# Sharing one inspector among etch and polishing steps: from excursion records to sampling fractions

## The problem and the data

One bright-field inspector serves two etch steps and one polishing step. The share of its time available for them is $C$ = 0.8. Step $i$ processes $v_i$ lots per hour, inspecting a lot takes $t_i$ hours, and each lot affected by an excursion costs $a_i$. Inspecting a fraction $f_i$ of the lots loads the inspector by $u_if_i$, where $u_i=v_it_i$.

| Step | $v_i$ (lots/h) | $t_i$ (h) | $u_i$ | $a_i$ (cost units) |
|---|---|---|---|---|
| 1, gate etch | 5 | 0.05 | 0.25 | 800 |
| 2, via etch | 5 | 0.15 | 0.75 | 150 |
| 3, polish | 5 | 0.10 | 0.50 | 200 |

Two campaigns of $T$ = 4000 h each were run, with all steps sampled at $f_A$ = 0.1 in the first and $f_B$ = 0.5 in the second. The records give the number $n$ of excursions and the mean number $m$ of lots affected per excursion. All values in both tables are made for this exercise, and the means are rounded as data are.

| Step | $n_A$ | $m_A$ | $n_B$ | $m_B$ |
|---|---|---|---|---|
| 1 | 83 | 20.3 | 76 | 6.4 |
| 2 | 38 | 14.8 | 44 | 4.6 |
| 3 | 63 | 23.2 | 57 | 8.1 |

The task is to infer each step's excursion rate, detection probability and response lag, to find the best sampling fractions, and to determine how the scatter of the data affects them.

## The model

The results hold under these premises:

- Excursions start as independent Poisson processes with constant rates $r_i$. Each is detected and charged separately, even if it overlaps another.
- Lots are selected independently with probability $f_i$. An inspected, affected lot reveals the excursion with probability $P_i$, independently of other lots. There are no false alarms.
- After the revealing lot, a further $d_i$ lots are affected before the fault is removed. This lag is fixed and does not depend on the sampling fractions.
- Every recorded excursion is followed to its end at its campaign's fraction, and all its affected lots are counted. The values of $a_i$, $u_i$ and $C$ carry no error.

Drop the step index for now. Each affected lot raises the alarm with probability $p=Pf$. The number $K$ of lots up to and including the revealing one therefore has the geometric distribution $p(1-p)^{K-1}$, with mean $1/p$ and variance $(1-p)/p^2$. The expected number of affected lots is

$$\langle m\rangle=d+\frac{1}{Pf}. \tag{1}$$

Multiplying by the excursion rate and the cost per lot, and summing over steps, gives the loss rate $L_0+L$, where

$$L_0=\sum_i r_ia_id_i,\qquad L=\sum_i\frac{w_i}{f_i},\qquad w_i=\frac{r_ia_i}{P_i}. \tag{2}$$

The sampling plan changes $L$ and leaves $L_0$ unchanged.

## Inverting the records

A mean at a single fraction cannot separate $d$ from $P$. With $x=1/f$, however, Eq. (1) is a straight line of slope $b=1/P$ and intercept $d$, which two campaigns determine. With $N=n_A+n_B$, the estimates are

$$b=\frac{m_A-m_B}{x_A-x_B},\qquad d=\frac{x_Am_B-x_Bm_A}{x_A-x_B},\qquad r=\frac{N}{2T}. \tag{3}$$

We propagate the statistical scatter to first order, evaluate variances at the estimates, and quote one standard error. Since $1/p=bx$, a mean over $n$ excursions has variance

$$V=\frac{bx\,(bx-1)}{n}.$$

The campaigns are independent and Eq. (3) is linear in the means, so

$$\sigma_b^2=\frac{V_A+V_B}{(x_A-x_B)^2},\qquad \sigma_d^2=\frac{x_A^2V_B+x_B^2V_A}{(x_A-x_B)^2}.$$

From $P=1/b$ follows $\sigma_P=P^2\sigma_b$, and Poisson counting gives $\sigma_r=r/\sqrt N$.

The slope estimate has expectation $b$ for any nonzero counts, so it is uncorrelated with the rate estimate. Write an estimated weight as $\hat w=we^{\varepsilon}$. Because $w=rab$, the logarithmic error $\varepsilon$ has variance

$$\sigma^2=\frac1N+\frac{\sigma_b^2}{b^2}. \tag{4}$$

| Step | $r$ (1/h) | $P$ | $d$ (lots) | $w$ (cost units/h) | $\sigma$ |
|---|---|---|---|---|---|
| 1 | 0.0199 ± 0.0016 | 0.58 ± 0.08 | 2.9 ± 0.6 | 27.6 | 0.16 |
| 2 | 0.0103 ± 0.0011 | 0.78 ± 0.15 | 2.0 ± 0.6 | 1.96 | 0.23 |
| 3 | 0.0150 ± 0.0014 | 0.53 ± 0.08 | 4.3 ± 0.8 | 5.66 | 0.18 |

At all three steps, the largest contribution to Eq. (4) is the scatter of $m_A$, the mean from the sparsely sampled campaign.

## The best sharing of capacity

We minimize $L$ subject to $\sum_iu_if_i=C$ and $0<f_i\le1$, with $0<C<\sum_iu_i$. For a multiplier $\lambda>0$, each term $w_i/f_i+\lambda u_if_i$ is strictly convex, and its derivative vanishes at $f_i=\sqrt{w_i/(\lambda u_i)}$. With $k=\lambda^{-1/2}$, its minimum on the allowed interval lies at

$$f_i=\min(1,\,kg_i),\qquad g_i=\sqrt{\frac{w_i}{u_i}}=\sqrt{\frac{r_ia_i}{P_iv_it_i}}. \tag{5}$$

Choose $k$ to meet the capacity. These fractions minimize $L+\lambda\sum_iu_if_i$, and the second part is the same for all plans using capacity $C$. They therefore minimize $L$.

Let $F$ be the set of uncapped steps and $C_F$ the capacity left after subtracting $u_i$ for every capped step. Then

$$k=\frac{C_F}{S},\qquad S=\sum_{j\in F}\sqrt{w_ju_j}. \tag{6}$$

An uncapped step receives the share $s_i=\sqrt{w_iu_i}/S$ of $C_F$, and the uncapped steps together contribute $L_F=S^2/C_F$ to the loss.

To find $F$, start with no caps, cap each step with $kg_i>1$, and recompute $k$ until no new step exceeds 1. Capping releases capacity and so raises $k$, which means that a capped step stays capped.

The first pass gives 1.52, 0.23 and 0.49. The gate etch is thus capped at $f_1=1$, leaving $C_F$ = 0.55. The second pass gives $f_2$ = 0.307 and $f_3$ = 0.639, both below 1, with shares $s_2$ = 0.419 and $s_3$ = 0.581.

Repeating this capping procedure at other capacities, with the $w_i$ and $u_i$ held fixed, gives the best fractions as functions of $C$, plotted here beside the uniform fraction $C/\sum_iu_i$. All three grow in proportion to $C$ until the gate etch reaches its cap at $C$ = 0.53; the other two then rise more steeply, and beyond $C$ = 1.11, where the polish is also capped, all further capacity goes to the via etch. The given capacity $C$ = 0.8 lies between these two kinks.

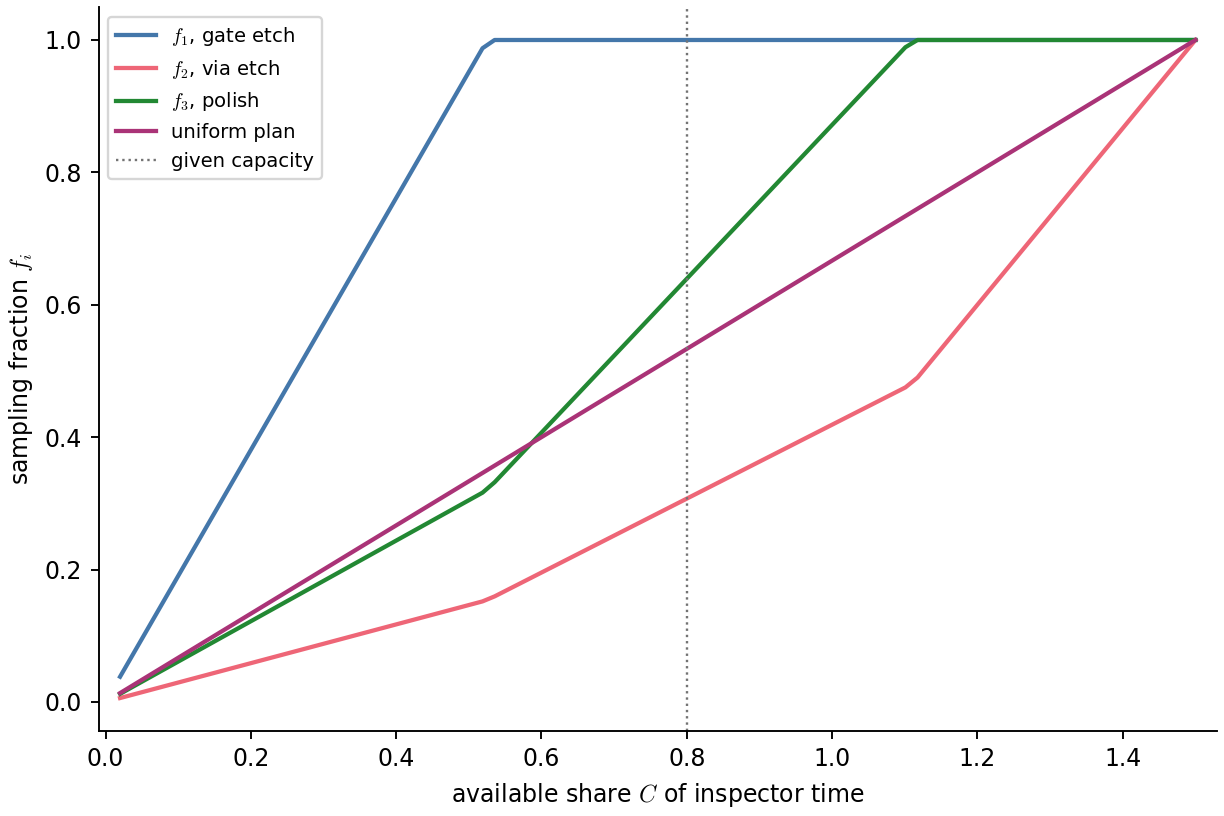

## How the errors reach the plan

While $F$ is unchanged, logarithmic differentiation of Eqs. (5) and (6) gives

$$\delta\ln(kg_i)=\frac12\Big(\varepsilon_i-\sum_{j\in F}s_j\varepsilon_j\Big). \tag{7}$$

The square root halves each error, and an error common to all weights cancels. For the two uncapped steps,

$$\frac{\sigma_{f_2}}{f_2}=\frac{s_3}{2}\sqrt{\sigma_2^2+\sigma_3^2},\qquad \frac{\sigma_{f_3}}{f_3}=\frac{s_2}{2}\sqrt{\sigma_2^2+\sigma_3^2}.$$

Hence $f_2$ = 0.307 ± 0.026 and $f_3$ = 0.639 ± 0.039. The two errors are fully anticorrelated, because $u_2f_2+u_3f_3$ is fixed.

Equation (7) also tests the choice of caps. For the gate etch, $\ln(kg_1)$ = 0.69, with standard error $\tfrac12\sqrt{\sigma_1^2+s_2^2\sigma_2^2+s_3^2\sigma_3^2}$ = 0.11. It lies more than five standard errors above the capping threshold of zero. The corresponding logarithms for steps 2 and 3 lie more than five standard errors below it.

## What the errors cost

Build the plan from the estimated weights, but evaluate its loss $L_F'$ with the true ones. With $F$ unchanged, Eqs. (2), (5) and (6) give

$$\frac{L_F'}{L_F}=\sum_{i\in F}s_ie^{-\varepsilon_i/2}\sum_{j\in F}s_je^{\varepsilon_j/2}=\sum_{i,j\in F}s_is_j\cosh\frac{\varepsilon_i-\varepsilon_j}{2}.$$

The shares sum to 1, so the expansion is $1+\tfrac18\sum_{i,j}s_is_j(\varepsilon_i-\varepsilon_j)^2$ to second order, with no linear term. For independent errors, the expected relative excess loss to this order is

$$\Big\langle\frac{L_F'}{L_F}-1\Big\rangle=\frac14\sum_{i\in F}s_i(1-s_i)\,\sigma_i^2. \tag{8}$$

Here weights uncertain by 23 % and 18 % raise the loss of the uncapped steps by an expected 0.51 %, or 0.078 cost units per hour.

For comparison, a uniform plan with the same capacity has $f_u=C/\sum_iu_i$ = 0.533 and $L$ = 66.1 cost units per hour, against 42.9 for the optimized plan. Both carry the additional lag loss $L_0$, estimated at 63 cost units per hour. With the fractions held fixed, the saving $G=\sum_iw_i(1/f_u-1/f_i)$ is linear in the weights, so

$$\sigma_G^2=\sum_iw_i^2\sigma_i^2\Big(\frac1{f_u}-\frac1{f_i}\Big)^2.$$

The inferred saving is 23.2 ± 3.9 cost units per hour. The expected excess loss from planning with imperfect weights is less than one hundredth of this saving.